# The kink in zero-order tungsten growth and the surface at vanishing pressure

Tungsten grows by $\mathrm{WF_6+3H_2\to W+6HF}$. Dilute $\mathrm{WF_6}$ at partial pressure $P_W$ crosses a stagnant layer of thickness $d$ to a surface whose zero-order consumption is $J_0=kP_{H_2}^{1/2}$. The molar flux $J$, counted positive towards the wafer, is then

$$J=\min\!\left(J_0,\ \frac{DP_W}{RTd}\right),\qquad P^*=\frac{J_0RTd}{D},$$

with a kink at $P_W=P^*$. The comments below examine one assumption: that the surface keeps its full rate $J_0$ down to vanishing $\mathrm{WF_6}$ pressure.

The other premises stay in force throughout. The layer is isothermal and in steady state, has no gas-phase reaction and obeys Fick's law without a convective term. The hydrogen pressure at the surface is fixed, and diffusion along the wafer is ignored.

## Comment 1, on "the flux is the smaller of the two"

Without reaction in the layer the flux is the same at every height, so the pressure profile is linear. With surface pressure $p_s$,

$$J=\frac{D(P_W-p_s)}{RTd}.$$

If $P_W>P^*$, setting $p_s=0$ would demand a flux above $J_0$, which the surface cannot consume. Hence $p_s>0$ and $J=J_0$.

If $P_W<P^*$, setting $J=J_0$ would give $p_s=P_W-P^*<0$. Hence $p_s=0$ and $J=DP_W/(RTd)$.

The second case uses more than the statement "$J=J_0$ for $p_s>0$". It also needs the surface to accept any flux between 0 and $J_0$ at $p_s=0$. The rate law is therefore a step with a vertical segment, and this is where the assumption enters.

## Comment 2, on the vertical segment

Let $\theta$ be the fraction of surface sites occupied by $\mathrm{WF_6}$. Take adsorption at the molar flux $a\,p_s(1-\theta)$, desorption at $b\,\theta$ and reaction at $J_0\theta$. The steady balance $a\,p_s(1-\theta)=(b+J_0)\theta$ gives

$$J=J_0\theta=J_0\,\frac{p_s}{p_s+K},\qquad K=\frac{b+J_0}{a}.$$

For finite $a$ the half-saturation pressure $K$ is positive, because $J_0>0$. As $K\to0$ at fixed $p_s>0$, the flux tends to $J_0$. If instead $p_s=\sigma K$ with $\sigma$ fixed, then $p_s\to0$ while $J=J_0\sigma/(1+\sigma)$. Varying $\sigma$ traces out the vertical segment.

## Comment 3, on solving with $K>0$

Define $j=J/J_0$, $u=P_W/P^*$ and $\kappa=K/P^*$. The diffusion law becomes $p_s/P^*=u-j$, and the surface law becomes

$$(1-j)(u-j)=\kappa j .$$

The difference of the two sides, $(1-j)(u-j)-\kappa j$, is positive at $j=0$ and negative at both $j=1$ and $j=u$. One root therefore lies below both 1 and $u$, and the other lies above both. Since $\theta<1$ and $p_s>0$, the lower root is the physical one:

$$j=\frac{1+u+\kappa-\sqrt{(1+u+\kappa)^2-4u}}{2}.$$

At $\kappa=0$ it reduces to $(1+u-|1-u|)/2=\min(1,u)$, the sharp law.

## Comment 4, on the first correction

Away from the kink, put the sharp value of $j$ into the factors that do not vanish. To first order in $\kappa$,

$$j\simeq 1-\frac{\kappa}{u-1}\quad(u>1),\qquad j\simeq u-\frac{\kappa u}{1-u}\quad(u<1).$$

Both corrections diverge at $u=1$, so the kink needs its own expansion. There $(1-j)^2=\kappa j$, and the leading correction is

$$j\simeq1-\sqrt{\kappa}\qquad(u=1).$$

The square root arises because both factors on the left vanish together in the sharp limit.

## Comment 5, on what replaces the kink

Set $u=1+s\sqrt\kappa$ and hold $s$ fixed as $\kappa\to0$. With $1-j=\sqrt\kappa\,y$, the leading balance is $y(y+s)=1$, so

$$j\simeq1-\frac{\sqrt\kappa}{2}\left(\sqrt{s^2+4}-s\right),\qquad \frac{dj}{du}\simeq\frac12\left(1-\frac{s}{\sqrt{s^2+4}}\right).$$

The slope falls smoothly from 1 to 0 and equals 1/2 at the old kink. The pressure scale of the rounding is $\sqrt\kappa\,P^*=\sqrt{KP^*}$.

## Comment 6, on the gradual series-resistance crossover

The same root contains the first-order surface. Let $K\to\infty$ with $k_s=J_0/K$ fixed. Then $u\to0$, $\kappa=D/(RTdk_s)$ stays fixed, and $j/u\to1/(1+\kappa)$. In dimensional form,

$$J=\frac{P_W}{1/k_s+RTd/D}.$$

These are two resistances in series. The sharp law and the series law are thus opposite limits of one surface model.

## Comment 7, on the wafer edge

Let subscripts $c$ and $e$ denote centre and edge, with $d_e=d_c/2$. Both sites share $P_W$, $T$, $J_0$, $D$ and $K$. Halving the layer halves $P^*$, so

$$u_e=2u_c,\qquad \kappa_e=2\kappa_c .$$

At its own kink the edge loses, to leading order, the fraction $\sqrt{2\kappa_c}$ of $J_0$, a factor $\sqrt2$ more than the centre loses at its kink. The rounding scale in pressure, $\sqrt{KP^*}$, is smaller at the edge by the same factor.

For a model reactor take $T=$ 700 K and $d_c=$ 10 mm. The assumed parameters are $J_0=$ 2 × 10⁻⁴ mol m⁻² s⁻¹, $D=$ 10 cm² s⁻¹ and $K=$ 0.1 Pa. The kinks then lie at $P_c^*=$ 11.6 Pa and $P_e^*=$ 5.82 Pa, with $\kappa_c=$ 0.00859 and $\kappa_e=$ 0.0172.

The table gives the shortfall of the flux below the sharp law, in percent of $J_0$.

| $P_W/P_c^*$ | Site | Sharp $J/J_0$ | First correction (%) | Full root (%) |
|---|---|---|---|---|
| 1/2 | edge | 1 | 13.1 | 12.3 |
| 1/2 | centre | 1/2 | 0.859 | 0.831 |
| 1 | edge | 1 | 1.72 | 1.66 |
| 1 | centre | 1 | 9.27 | 8.85 |
| 2 | edge | 1 | 0.573 | 0.568 |
| 2 | centre | 1 | 0.859 | 0.845 |

At $P_W=P_c^*$ the edge is at twice its own kink pressure, and its shortfall is smaller than that of the centre.

$P_W$ is varied in the figure, which compares $J/J_0$ from the full root with the sharp law at both sites, for fixed $T=$ 700 K, $d_c=$ 10 mm, $J_0=$ 2 × 10⁻⁴ mol m⁻² s⁻¹, $D=$ 10 cm² s⁻¹ and $K=$ 0.1 Pa. Each full curve rounds off the kink of its sharp law and falls furthest below it there. The edge bends over at the lower pressure, so it is already close to saturation where the centre reaches its own kink.

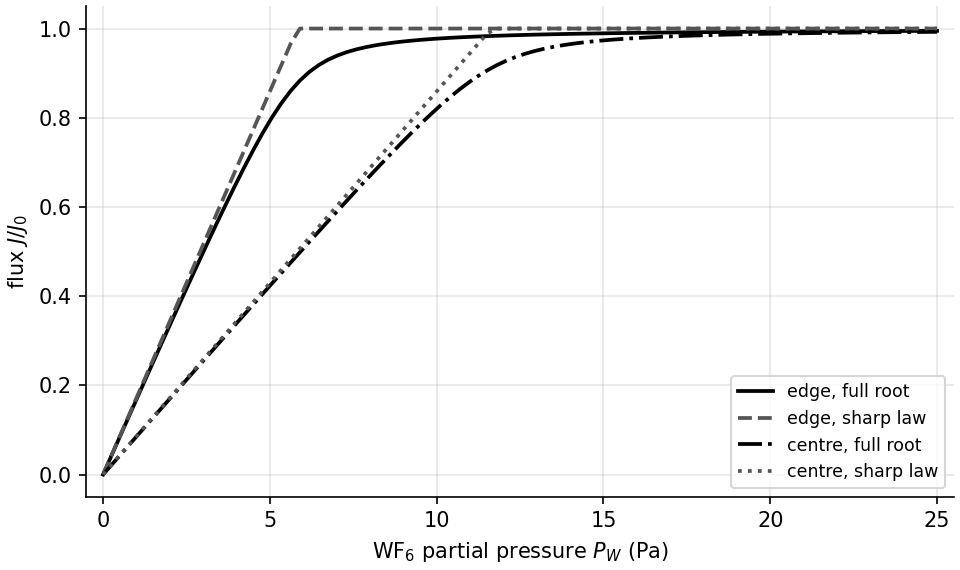

## Comment 8, on "uniform once the centre passes its kink"

The sharp law gives equal growth at edge and centre for every $P_W\ge P_c^*$. With $K>0$ and $u_c>1$, subtracting the two first-order shortfalls gives

$$\frac{J_e}{J_c}-1\simeq\frac{\kappa_c}{u_c-1}-\frac{2\kappa_c}{2u_c-1}=\frac{\kappa_c}{(u_c-1)(2u_c-1)}.$$

The edge therefore still grows faster. In the model the full root gives an excess of 7.88 % at $P_W=P_c^*$ and 0.279 % at $P_W=2P_c^*$. The first-order formula gives 0.286 % at the latter pressure.